# Wall-energy spectrum of ions falling through a frozen matrix sheath, and its two-line model

## Statement

**Premises and conventions.** A plane wall lies at $x=0$ and the plasma fills $x>0$. At $t=0$ the wall potential steps to $-V_0$ relative to the plasma. The electrons leave the layer $0<x<s_0$ at once, and the ions stay behind at rest with uniform density $n_0$. This layer is the matrix sheath. The potential and the field vanish at its edge $x=s_0$. The ions are singly charged and fall to the wall without collisions. The potential keeps its initial form throughout the fall. Ions that start beyond $s_0$ are not counted. Energies are kinetic energies at the wall, $e$ is the positive elementary charge, and $W=eV_0$.

**General result.** The number of ions per unit wall area and unit energy is

$$\frac{dN}{dE}=\frac{n_0s_0}{2eV_0\sqrt{1-E/eV_0}},\qquad 0<E<eV_0,\qquad s_0=\sqrt{\frac{2\varepsilon_0V_0}{en_0}} .$$

It contains $n_0s_0$ ions per unit area, and their mean energy is $\tfrac23eV_0$.

**Two-line model.** Replace the uniform layer by two thin sheets of test ions in the same frozen potential. The sheets sample the field and do not alter it. Let their wall energies and their fractions of the $n_0s_0$ ions be

$$E_\pm=W\left(\frac47\pm\frac27\sqrt{\frac65}\right),\qquad f_\pm=\frac12\pm\frac{\sqrt{30}}{36}.$$

Then the averages of $1$, $E$, $E^2$ and $E^3$ equal those of the continuous spectrum exactly. In particular,

$$f_+E_++f_-E_-=\tfrac23\,eV_0 .$$

Two is the smallest number of lines that reproduces both the mean and the variance, and no other pair of lines reproduces all four averages.

## Numbers for a 500 V step

The example is a model diborane plasma whose positive ions are all taken to be B$^+$ of mass 11 amu. The step is 500 V, and the ion density is an assumed 10¹⁰ cm$^{-3}$. The formulas above give a matrix sheath of thickness 2.35 mm that holds 2.35 × 10⁹ ions per cm$^2$. The mean wall energy is 333 eV.

| Quantity | Lower line | Upper line |
|---|---:|---:|
| Wall energy (eV) | 129 | 442 |
| Fraction of the ions | 0.348 | 0.652 |
| Ions per cm$^2$ | 8.18 × 10⁸ | 1.53 × 10⁹ |
| Starting distance from the wall (mm) | 0.326 | 1.55 |
| Arrival time (ns) | 14.1 | 43.7 |

The energies and fractions do not depend on the assumed density. The sheath thickness, the ion counts and the arrival times do.

## Proof of the general result

**Potential.** In the layer, Poisson's equation reads $\phi''=-en_0/\varepsilon_0$. With $\phi(s_0)=\phi'(s_0)=0$ its solution is

$$\phi(x)=-\frac{en_0}{2\varepsilon_0}(s_0-x)^2 .$$

The wall condition $\phi(0)=-V_0$ fixes $s_0$ as stated, so that

$$\phi(x)=-V_0\left(1-\frac{x}{s_0}\right)^2 .$$

**Energy of one ion.** Let an ion start at $x$, and put $w=1-x/s_0$. This variable is 0 at the sheath edge and 1 at the wall. The potential is static, so energy is conserved:

$$E=e\,[\phi(x)-\phi(0)]=W(1-w^2).$$

Ions from next to the wall arrive with energies near zero, and ions from near the edge arrive with energies near $eV_0$.

**Counting.** The uniform layer has $n_0\,dx$ ions per unit area in $dx$. Solving the energy relation for the starting point gives

$$x=s_0\left(1-\sqrt{1-E/W}\right),\qquad \frac{dx}{dE}=\frac{s_0}{2W\sqrt{1-E/W}} .$$

The map from $x$ to $E$ is increasing, so $dN/dE=n_0\,dx/dE$. This is the stated spectrum. It starts at $n_0s_0/(2W)$ for $E\to0$ and diverges at $E\to W$, but its integral is finite.

**Averages.** The variable $w$ is uniformly distributed between 0 and 1. With $\epsilon=E/W$,

$$\langle\epsilon^p\rangle=\int_0^1(1-w^2)^p\,dw=\frac{4^p(p!)^2}{(2p+1)!},\qquad p=0,1,2,\ldots$$

For $p=0$ this is 1, which confirms the total count. For $p=1$ it is $2/3$, which proves the mean energy. For $p=2$ it is $8/15$, so the variance of $E$ is

$$\left(\frac{8}{15}-\frac49\right)W^2=\frac{4}{45}W^2 .$$

## Solution of the two-line model

**Why one line is too few.** A single line has zero variance. The spectrum has variance $4W^2/45$, so at least two lines are needed.

**Equations for the positions.** It is convenient to use $y=w^2=1-E/W$. A polynomial of degree at most three in $E$ is one of degree at most three in $y$, and conversely. Matching the four averages therefore means matching

$$\langle y^p\rangle=\int_0^1w^{2p}\,dw=\frac1{2p+1},\qquad p=0,1,2,3 .$$

Let the two positions in $y$ be the roots of $\pi(y)=y^2-ay+b$. Both $\pi$ and $y\pi$ vanish on the lines, so their averages over the spectrum must vanish too:

$$\frac15-\frac a3+b=0,\qquad \frac17-\frac a5+\frac b3=0 .$$

The first equation gives $b=a/3-1/5$. Inserted in the second, it leaves

$$\frac{4}{45}\,a=\frac{8}{105},\qquad\text{hence}\qquad a=\frac67,\quad b=\frac3{35}.$$

The roots are

$$y=\frac37\pm\delta,\qquad \delta=\sqrt{\frac9{49}-\frac3{35}}=\frac27\sqrt{\frac65}.$$

Since $E=W(1-y)$, the smaller root belongs to the upper energy. This gives $E_\pm=W(4/7\pm\delta)$.

**Fractions.** The total and the mean require

$$f_++f_-=1,\qquad f_+\left(\frac47+\delta\right)+f_-\left(\frac47-\delta\right)=\frac23 .$$

Subtracting $4/7$ from the mean gives $(f_+-f_-)\,\delta=2/21$. Therefore

$$f_+-f_-=\frac{2}{21\,\delta}=\frac13\sqrt{\frac56}=\frac{\sqrt{30}}{18},$$

and the stated fractions follow. Both are positive, so they describe real groups of ions.

**Completion of the proof.** The fractions match the averages of $1$ and $y$. The vanishing average of $\pi$ then matches $y^2$, and the vanishing average of $y\pi$ matches $y^3$. Each step had a single solution, so the pair of lines is unique.

**Direct check of the width.** Two lines separated by $2\delta W$ have variance $4f_+f_-\delta^2W^2$. Here

$$4f_+f_-=1-\frac{30}{18^2}=\frac{49}{54},\qquad \delta^2=\frac{24}{245},$$

and the product is $4/45$, the value found for the continuous spectrum.

## Motion of the two sheets

The force on an ion is $-e\,\phi'(x)$. In terms of $w$, Newton's law for an ion of mass $m$ becomes

$$\ddot w=\omega^2w,\qquad \omega^2=\frac{2eV_0}{ms_0^2}=\frac{e^2n_0}{\varepsilon_0m}.$$

An ion that starts at rest at $w_0$ follows $w=w_0\cosh\omega t$. It reaches the wall, $w=1$, at

$$t=\frac1\omega\,\operatorname{arcosh}\frac1{w_0}.$$

Its kinetic energy there is

$$\tfrac12ms_0^2\dot w^2=W w_0^2\sinh^2\omega t=W(1-w_0^2),$$

in agreement with energy conservation. For the two sheets $w_0=\sqrt{1-E_\pm/W}$, which gives the starting distances and times in the first table.

The arrival time falls as $w_0$ rises, so the lower line arrives first. In the continuous layer, the ions that have landed by time $t$ are those with $w_0\geq1/\cosh\omega t$. Their number is

$$N(t)=n_0s_0\left(1-\frac1{\cosh\omega t}\right).$$

The frozen-field spectrum is thus filled from low to high energy, and it is complete in the limit $t\to\infty$. When the upper sheet lands, the continuous layer has delivered a fraction 0.660 of its ions.

## Comparison with the continuous spectrum

**Moments.** The table lists $\langle(E/W)^p\rangle$ for both descriptions.

| $p$ | Continuous spectrum | Two lines |
|---:|---:|---:|
| 1 | 0.66667 | 0.66667 |
| 2 | 0.53333 | 0.53333 |
| 3 | 0.45714 | 0.45714 |
| 4 | 0.40635 | 0.40054 |

The first difference occurs at $p=4$, and it has a closed form. The polynomial $\pi^2$ vanishes on both lines, and it equals $(E/W)^4$ plus terms of lower degree. Those lower terms have equal averages in the two descriptions. The difference is therefore the average of $\pi^2$ over the spectrum. With the Legendre polynomial $P_4(w)=(35w^4-30w^2+3)/8$ one has $\pi(w^2)=\tfrac{8}{35}P_4(w)$, and

$$\langle\epsilon^4\rangle_{\rm spectrum}-\langle\epsilon^4\rangle_{\rm lines}=\left(\frac8{35}\right)^2\int_0^1P_4^2\,dw=\left(\frac8{35}\right)^2\frac19=\left(\frac8{105}\right)^2 .$$

**Counts above a given energy.** In the continuous spectrum the fraction of ions with energy above $E$ is $\sqrt{1-E/W}$. In the model it is 1 below $E_-$, $f_+$ between the lines, and 0 above $E_+$. Between the lines the two fractions agree at

$$E_b=W(1-f_+^2),$$

which is 287 eV in the example. The largest gap between the two fractions lies immediately above $E_+$, where it tends to $\sqrt{1-E_+/W}$, or 0.340. The model thus gives the first three energy moments exactly, while its count above a chosen energy can differ by this amount.

The continuous spectrum and the two-line model are compared in the figure by the fraction of ions with wall energy above $E$, for the 500 V step. The continuous fraction falls smoothly, whereas the model drops in two steps, at 129 eV and 442 eV. Between the steps the curves cross at the marked energy $E_b$, and they are farthest apart just above the upper step.

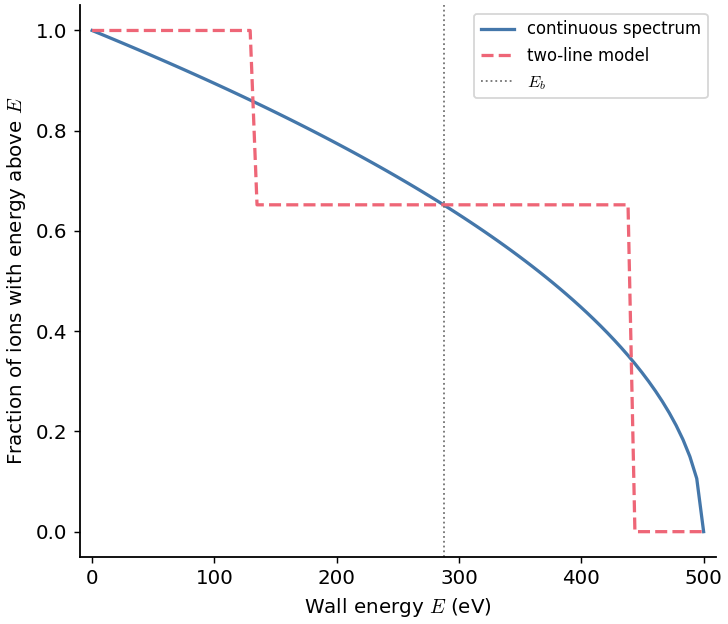

**Use for an implant depth.** Suppose an ion of energy $E$ stops at the mean depth $d(E)=kE-qE^2$, with assumed coefficients $k=$ 0.005 nm/eV and $q=$ 10⁻⁶ nm/eV$^2$. This is a quadratic in $E$, so two evaluations replace the integral over the spectrum:

$$f_+d(E_+)+f_-d(E_-)=\frac23kW-\frac8{15}qW^2 .$$

For the example the average depth is 1.53 nm. Evaluating $d$ at the mean energy instead gives 1.56 nm. The difference is $q$ times the energy variance, $4qW^2/45$. The average of $d^2$ contains $E^4$, so for $q\neq0$ the two lines do not reproduce it exactly.

## From two lines to the full spectrum

The construction extends to $M$ lines. Let $\xi_1,\ldots,\xi_M$ be the positive zeros of the Legendre polynomial $P_{2M}$, and put

$$E_i=W(1-\xi_i^2),\qquad f_i=\frac{2}{(1-\xi_i^2)\,[P_{2M}'(\xi_i)]^2}.$$

These lines reproduce the averages of $E^p$ for $p=0,1,\ldots,2M-1$.

**Proof.** Such a power is an even polynomial in $w$ of degree at most $4M-2$. Its integral from 0 to 1 is half its integral from $-1$ to 1. Gauss–Legendre quadrature with $2M$ points is exact up to degree $4M-1$, and its points $\pm\xi_i$ carry equal weights $f_i$. The half-sum over both signs is the sum over the positive zeros. For $M=2$ the condition $P_4(\xi)=0$ is $\pi(\xi^2)=0$, so the two-line model is recovered.

**Limit.** Let $g(E)$ be continuous on $0\leq E\leq W$. By the Weierstrass theorem, a polynomial approximates $g$ within any chosen $\eta>0$ on this interval. For large enough $M$ the lines average that polynomial exactly. The fractions are positive and add up to 1, so the line average of $g$ differs from its spectral average by at most $2\eta$. Hence

$$\lim_{M\to\infty}\sum_{i=1}^{M}f_i\,g(E_i)=\int_0^{W}\frac{g(E)}{2W\sqrt{1-E/W}}\,dE .$$

The line distributions therefore converge to the stated spectrum, and each of them, from $M=1$ onward, has the mean energy $\tfrac23eV_0$.